Appendix. Vacancy content of a hexagonal crystal from its edge lengths and lattice parameters

A.1 Problem

A rectangular single-crystal block of a model wiring metal has the hexagonal close-packed structure. Edge X runs along a basal lattice vector of length a. Edge Y lies in the basal plane at a right angle to X, and edge Z runs along the c axis. The block consists of one element, holds a fixed number N of atoms, has free surfaces and is kept at constant pressure. It contains no pores or cracks.

At each temperature the point defects are dilute, randomly distributed and in equilibrium with the outer faces. An atom that leaves an interior site settles on a face and continues the lattice there. An atom that enters an interstitial position from a face removes a site from that face.

The edge lengths are mean distances between opposite faces. The lattice parameters a and c come from the positions of Bragg peaks. The readings below are data of the exercise and describe the model metal.

Reference temperature T₀ = 300 K:
X₀ = Y₀ = Z₀ = 50.00000 mm
a₀ = 3.000000 Å, c₀ = 4.800000 Å

Lower temperature T₁ = 800 K:
X = 50.37081 mm, Y = 50.37076 mm, Z = 50.40550 mm
a = 3.022200 Å, c = 4.838880 Å

Upper temperature T₂ = 900 K:
X = 50.45503 mm, Y = 50.45477 mm, Z = 50.49172 mm
a = 3.027120 Å, c = 4.847040 Å

The readings at T₁ and T₂ have independent standard uncertainties of 0.00005 mm for each edge, 0.000003 Å for a and 0.000005 Å for c. The reference readings are taken as free of error, and the block is assumed to be free of defects at T₀.

(a) Derive the relation between the readings and the difference x_v − x_i, where x_v and x_i are the numbers of vacancies and of interstitial atoms divided by the number of lattice sites.

(b) Evaluate the difference at T₁ and T₂, with its uncertainty.

(c) Assume x_i = 0 and a vacancy formation enthalpy h and formation entropy s that do not depend on temperature. Find h and s.

(d) Assume at T₂ the elastic constants C₁₁ = 300 GPa, C₁₂ = 150 GPa, C₁₃ = 120 GPa and C₃₃ = 320 GPa. Assume also a vacancy dipole tensor with the components P_a = −4.5 eV along both basal directions and P_c = −5.0 eV along the c axis. Find the relaxation volume, and show that it does not enter the answer to (b).

A.2 Solution of (a): counting sites

Let n_v be the number of vacancies and n_i the number of interstitial atoms. A lattice site counts as a site whether it is filled or vacant, and an interstitial position does not count as one. The N atoms fill all sites but the vacant ones, and n_i of them sit between the sites. The number of sites is therefore

N_s = N + n_v − n_i.   (A1)

With x_v = n_v/N_s and x_i = n_i/N_s, division by N_s gives

x_v − x_i = 1 − N/N_s.   (A2)

The task is thus to find by what factor the number of sites has grown since the defect-free reference state, in which N_s = N.

A rectangular cell with the edges a, √3 a and c has the volume √3 a²c. The primitive hexagonal cell has half this volume and contains two sites, so the rectangular cell contains four. The volume per site is

Ω = √3 a²c/4.   (A3)

If the edges of the block hold m_X, m_Y and m_Z rectangular cells, then N_s = 4 m_X m_Y m_Z. It remains to show that these numbers follow from the measured lengths as X/a, Y/(√3 a) and Z/c even though each defect distorts its surroundings.

A.3 Solution of (a): defects strain the edges and the mean lattice equally

Start from a perfect block with the same N_s sites at the same temperature, and let its lattice parameters be a* and c*. Its edges are m_X a*, m_Y √3 a* and m_Z c*. Now introduce the defects while N_s stays fixed.

In linear elasticity a point defect is described by its dipole tensor P, defined so that the defect has the energy −P_jk ε_jk in a small strain ε (repeated indices are summed). For a number density ρ of defects the elastic energy per volume is ½ C_jklm ε_jk ε_lm − ρ P_jk ε_jk, and its derivative with respect to strain is the stress

σ_jk = C_jklm ε_lm − ρ P_jk.   (A4)

The equilibrium conditions are linear in the displacement and in ρ. Their average over random defect positions is therefore the same elastic problem with a uniform density ρ. Defects in symmetry-equivalent orientations are taken as equally populated. The threefold axis along c then leaves an averaged dipole tensor that is diagonal, with the components P_a, P_a and P_c.

Try a uniform strain with the components η_a, η_a and η_c, and require the stress to vanish:

(C₁₁ + C₁₂) η_a + C₁₃ η_c = ρ P_a
2 C₁₃ η_a + C₃₃ η_c = ρ P_c   (A5)

With D = (C₁₁ + C₁₂) C₃₃ − 2 C₁₃² the solution is

η_a = ρ (C₃₃ P_a − C₁₃ P_c)/D
η_c = ρ [(C₁₁ + C₁₂) P_c − 2 C₁₃ P_a]/D.   (A6)

A stress that is zero everywhere satisfies both the balance of forces inside the block and the condition of free faces. For a positive definite elastic energy the solution is unique up to a rigid motion. The mean strain of the block is thus uniform, and the mean edge lengths become

X = m_X a*(1 + η_a), Y = m_Y √3 a*(1 + η_a), Z = m_Z c*(1 + η_c).   (A7)

The Bragg peaks respond to the same strain. A site that was at R in the perfect block is now at R′ + δu. Here R′ is R after the uniform mean strain, and δu is the random remainder with zero mean. Take the diffracting cells to lie in the interior, where the defect occupation and the remainder δu have the same statistics in each cell. The averaged scattering amplitude for a wave vector transfer q is then the averaged amplitude of one cell times the sum of exp(i q·R′) over the cells. The first factor changes the peak heights. The second factor fixes the peak positions at the reciprocal lattice of the points R′, whose lattice parameters are

a = a*(1 + η_a), c = c*(1 + η_c).   (A8)

Division of (A7) by (A8) removes η_a and η_c and leaves X/a = m_X, Y/(√3 a) = m_Y and Z/c = m_Z. Several defect species add their terms ρP in (A5), and the division removes their joint strain in the same way.

A.4 Solution of (a): the relation

The number of sites follows from the readings as

N_s = 4XYZ/(√3 a²c).   (A9)

Let Q = N_s/N be the growth factor relative to the defect-free reference state. Then

Q = [XYZ/(X₀Y₀Z₀)] · [a₀²c₀/(a²c)], x_v − x_i = 1 − 1/Q.   (A10)

Define the strains relative to T₀: e_X = X/X₀ − 1, e_Y = Y/Y₀ − 1 and e_Z = Z/Z₀ − 1 for the edges, ε_a = a/a₀ − 1 and ε_c = c/c₀ − 1 for the lattice. In these terms

1/Q = (1 + ε_a)²(1 + ε_c)/[(1 + e_X)(1 + e_Y)(1 + e_Z)].   (A11)

To first order in all strains this gives the Simmons–Balluffi relation for a hexagonal crystal:

x_v − x_i = (e_X − ε_a) + (e_Y − ε_a) + (e_Z − ε_c).   (A12)

When the two basal edges expand equally, e_X = e_Y, the right side becomes 2(e_X − ε_a) + (e_Z − ε_c). For a cubic crystal whose three edges expand equally, the same count of sites gives 3(ΔL/L − Δa/a), with L the edge length.

Each bracket in (A12) is, to first order, the fractional number of cells added along one edge. The defect count fixes the sum of the three brackets. How the new sites are shared among the faces fixes the single brackets, so they can differ from one another.

A.5 Solution of (b): numbers

At the reference temperature (A3) gives the site volume Ω₀ = 18.7 Å³. With (A9) the block has N = 6.68 × 10²⁴ sites, each filled by one atom.

The strains at T₁ = 800 K are

e_X = 0.0074162, e_Y = 0.0074152, e_Z = 0.0081100
ε_a = 0.0074000, ε_c = 0.0081000.

The three brackets of (A12) are

e_X − ε_a = 1.62 × 10⁻⁵
e_Y − ε_a = 1.52 × 10⁻⁵
e_Z − ε_c = 1.00 × 10⁻⁵

and their sum is 4.14 × 10⁻⁵.

The strains at T₂ = 900 K are

e_X = 0.0091006, e_Y = 0.0090954, e_Z = 0.0098344
ε_a = 0.0090400, ε_c = 0.0098000.

The three brackets are

e_X − ε_a = 6.06 × 10⁻⁵
e_Y − ε_a = 5.54 × 10⁻⁵
e_Z − ε_c = 3.44 × 10⁻⁵

and their sum is 1.50 × 10⁻⁴.

The product form (A10), which keeps all orders of the strains, gives

x_v − x_i = 4.11 × 10⁻⁵ at T₁
x_v − x_i = 1.49 × 10⁻⁴ at T₂.

At T₂ the first-order sum is larger than the product form by 0.93 %. The reason follows from one factor of Q, (1 + e_X)/(1 + ε_a) = 1 + (e_X − ε_a)/(1 + ε_a). The first-order sum omits the division by 1 + ε_a, and ε_a is positive here. The values from (A10) are used below.

The uncertainty follows from the derivative of (A10). Since 1/Q = 1 − (x_v − x_i), a small change of the readings changes the difference by

d(x_v − x_i) = (1/Q)(dX/X + dY/Y + dZ/Z − 2 da/a − dc/c).   (A13)

Independent errors add in squares, and the error of a enters with the factor 2² = 4:

δx = (1/Q) √[(δX/X)² + (δY/Y)² + (δZ/Z)² + 4(δa/a)² + (δc/c)²].   (A14)

This gives δx = 2.82 × 10⁻⁶ at T₁ and δx = 2.82 × 10⁻⁶ at T₂. The relative uncertainties are 6.9 % and 1.9 %. Both differences are positive and exceed their uncertainties, so the readings indicate more vacancies than interstitial atoms at both temperatures.

Between T₀ and T₂ the block has gained N(Q − 1) = 9.96 × 10²⁰ sites.

A single edge does not suffice for this block. At T₂ three times the Z bracket would give 1.03 × 10⁻⁴, and three times the X bracket would give 1.82 × 10⁻⁴. The first value lies below the sum of the three brackets and the second lies above it, because the new sites are shared unequally among the faces.

A.6 Solution of (c): formation enthalpy and entropy

With x_i = 0 the differences found in (b) are the vacancy fractions x_v. Let s be the formation entropy without its configurational part. The n_v vacancies can be placed on N_s = N + n_v sites in N_s!/(N! n_v!) ways, so the Gibbs energy relative to the defect-free block is

G = n_v(h − Ts) − kT ln[N_s!/(N! n_v!)],   (A15)

where k is the Boltzmann constant. With Stirling's formula ln M! ≈ M ln M − M for large M, the derivative of the logarithm with respect to n_v at fixed N is ln(N_s/n_v). The condition dG/dn_v = 0 then reads h − Ts = kT ln(N_s/n_v), or

x_v = exp(s/k) exp[−h/(kT)].   (A16)

Write x₁ and x₂ for the vacancy fractions at T₁ and T₂. The difference of the logarithms of (A16) at the two temperatures removes s:

h = k [T₁T₂/(T₂ − T₁)] ln(x₂/x₁).   (A17)

The difference of the products T ln x_v removes h:

s/k = (T₂ ln x₂ − T₁ ln x₁)/(T₂ − T₁).   (A18)

The prefactor in (A17) is kT₁T₂/(T₂ − T₁) = 0.620 eV, and the logarithm is ln(x₂/x₁) = 1.29. Their product is

h = 0.799 eV.

Equation (A18) gives

s = 1.50 k.

To first order in the errors, the uncertainties of x₁ and x₂ propagate as

δh = k [T₁T₂/(T₂ − T₁)] √[(δx₁/x₁)² + (δx₂/x₂)²]
δs/k = √[(T₁ δx₁/x₁)² + (T₂ δx₂/x₂)²]/(T₂ − T₁).   (A19)

The results are δh = 0.044 eV and δs = 0.58 k. In both expressions the reading at T₁ contributes more than the reading at T₂, because the smaller vacancy fraction has the larger relative uncertainty.

The values of h and s also test the assumption of a defect-free reference state. Inserted into (A16) at T₀ = 300 K, they give x_v = 1.7 × 10⁻¹³, which is smaller than δx at T₁. The assumption is consistent with the result.

The vacancy fraction falls below the uncertainty δx found at T₁ when the temperature drops below about 650 K. The curve is (A16) with h = 0.799 eV and s = 1.50 k held fixed, and it passes through the two values from the readings because they determine h and s. The horizontal line marks δx at T₁.

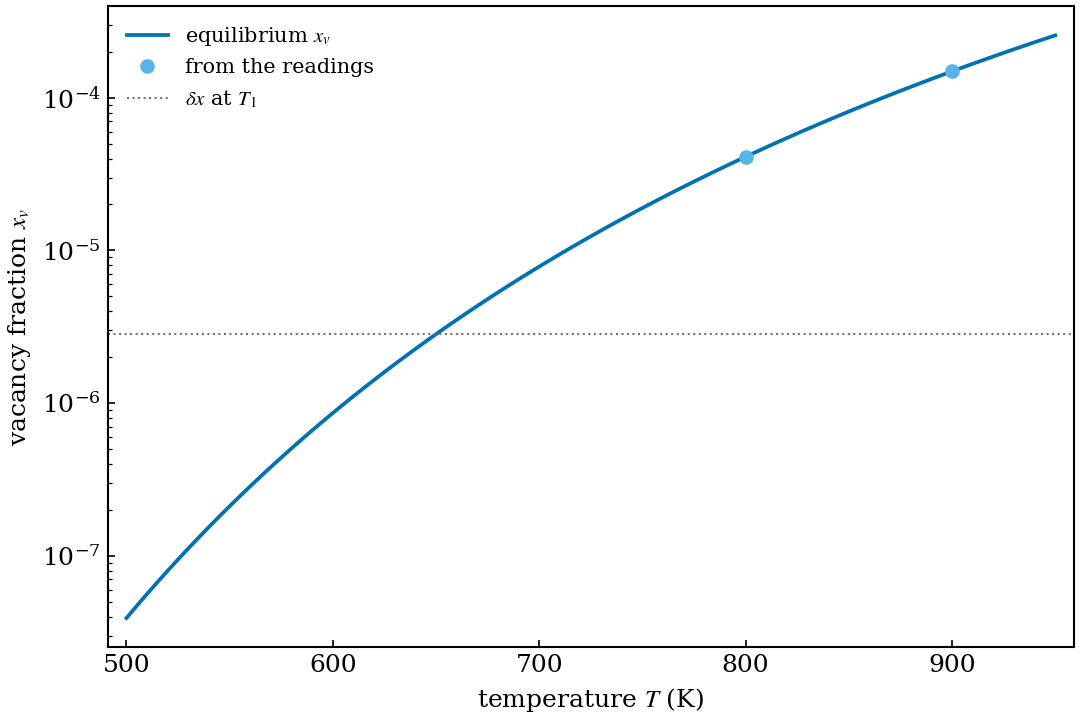

A.7 Solution of (d): the relaxation volume drops out

The number density of vacancies is ρ = n_v/V = x_v/Ω, with V = N_sΩ. At T₂ the site volume is Ω = 19.2 Å³. Write the strains (A6) as η_a = λ_a x_v and η_c = λ_c x_v. The coefficients are

λ_a = (C₃₃ P_a − C₁₃ P_c)/(ΩD)
λ_c = [(C₁₁ + C₁₂) P_c − 2 C₁₃ P_a]/(ΩD).   (A20)

The assumed elastic constants give D = 1.15 × 10⁵ GPa². The energies P_a and P_c divided by a stress are volumes, so λ_a and λ_c are pure numbers:

λ_a = −0.0607, λ_c = −0.0846.

The relaxation volume of one vacancy is the volume change at fixed N_s:

v_r = Ω(2λ_a + λ_c) = −3.96 Å³ = −0.206 Ω.   (A21)

The negative sign means that the lattice contracts around the vacancy. At T₂ this relaxation changes a, X and Y by the same fraction λ_a x_v = −9.05 × 10⁻⁶, and it changes c and Z by the same fraction λ_c x_v = −1.26 × 10⁻⁵. In (A10) the factor (1 + λ_a x_v)²(1 + λ_c x_v) therefore stands once in the numerator, through XYZ, and once in the denominator, through a²c. It cancels, and x_v − x_i keeps the value found in (b) for any λ_a and λ_c.

The volume of the block alone lacks this property. At fixed N and T the vacancies multiply the number of sites by 1/(1 − x_v) and the volume per site by (1 + λ_a x_v)²(1 + λ_c x_v). To first order the volume grows by the fraction

ΔV/V = x_v(1 + 2λ_a + λ_c) = x_v(1 + v_r/Ω).   (A22)

At T₂ this is 1.18 × 10⁻⁴, which is smaller than x_v = 1.49 × 10⁻⁴. To obtain x_v from this volume change one would have to know v_r. The lattice readings supply the relaxation and the thermal expansion together, and their subtraction leaves the added sites.

A.8 Answers

(a) x_v − x_i = (e_X − ε_a) + (e_Y − ε_a) + (e_Z − ε_c) to first order in the strains, with (A10) as the form that keeps all orders.

(b) x_v − x_i = 4.11 × 10⁻⁵ at 800 K and 1.49 × 10⁻⁴ at 900 K, with the standard uncertainties 2.82 × 10⁻⁶ and 2.82 × 10⁻⁶.

(c) h = 0.799 eV and s = 1.50 k, with the standard uncertainties 0.044 eV and 0.58 k.

(d) v_r = −3.96 Å³ for the assumed elastic constants and dipole tensor. It cancels from (b) because the edges and the mean lattice undergo the same relaxation strain.